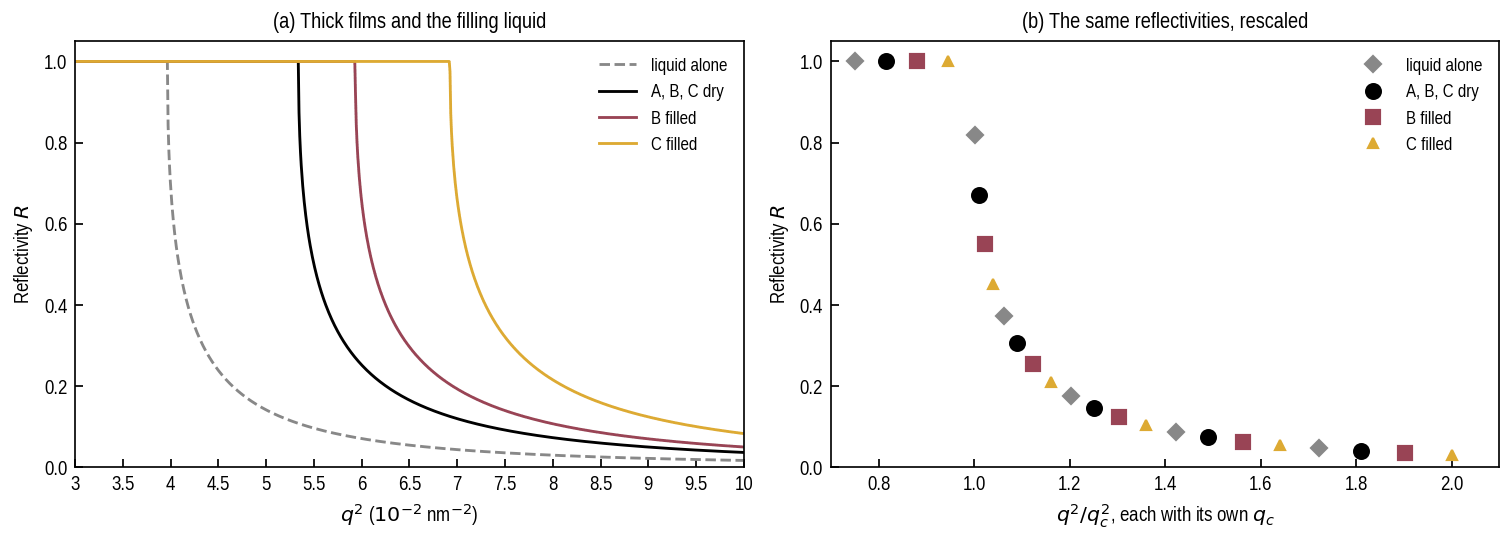

**1. These are calculated reflectivities of thick model films with fine pores, absorption neglected. By what factor does filling raise the mean electron density of film C?**

Total reflection ends at $q_c^2$, which is proportional to the mean electron density. The $q^2$ axis in panel (a) is therefore a linear density scale. Divide the position of the yellow edge by that of the black one: the factor is about 1.3.

**2. What fraction of C's volume did the liquid enter?**

Assume that it fills every pore it reaches at its bulk density, without swelling the film. The solid's contribution then stays fixed, and the shift from black to yellow, about 1.6 axis units, comes from liquid alone. A volume full of liquid would contribute the whole grey edge position, counted from $q^2=0$ and not from the left frame. The ratio is 0.40. Neither the liquid's density nor the solid's had to be known.

**3. Suppose poor resolution blurs the edges. Can you still find the open porosity of B?**

Yes, lower down. In panel (b) all four sets of points fall on one curve, so density only stretches the $q^2$ axis. At any fixed $R<1$, every curve has moved out from its edge by the same factor, which cancels in the ratio. At $R=0.2$ the red and black curves are about 0.7 apart. Divided by the grey curve's $q^2$ at that height, this gives 0.15.

**4. Where would the edges of the pore-free solids of B and C lie?**

Removing pores concentrates the same electrons into the remaining volume fraction. For C, whose pores are all open, divide the black edge position by 0.60: the result is close to 9, far to the right of any edge drawn.

For B, dividing by 0.85 gives about 6.3, but this is only a lower bound, since sealed pores stay empty and shift nothing. This model film has another 10% of them. Dividing by 0.75 instead moves the edge to about 7.1. Two solids this different, and a third film, A, with no pores at all, share the single black curve.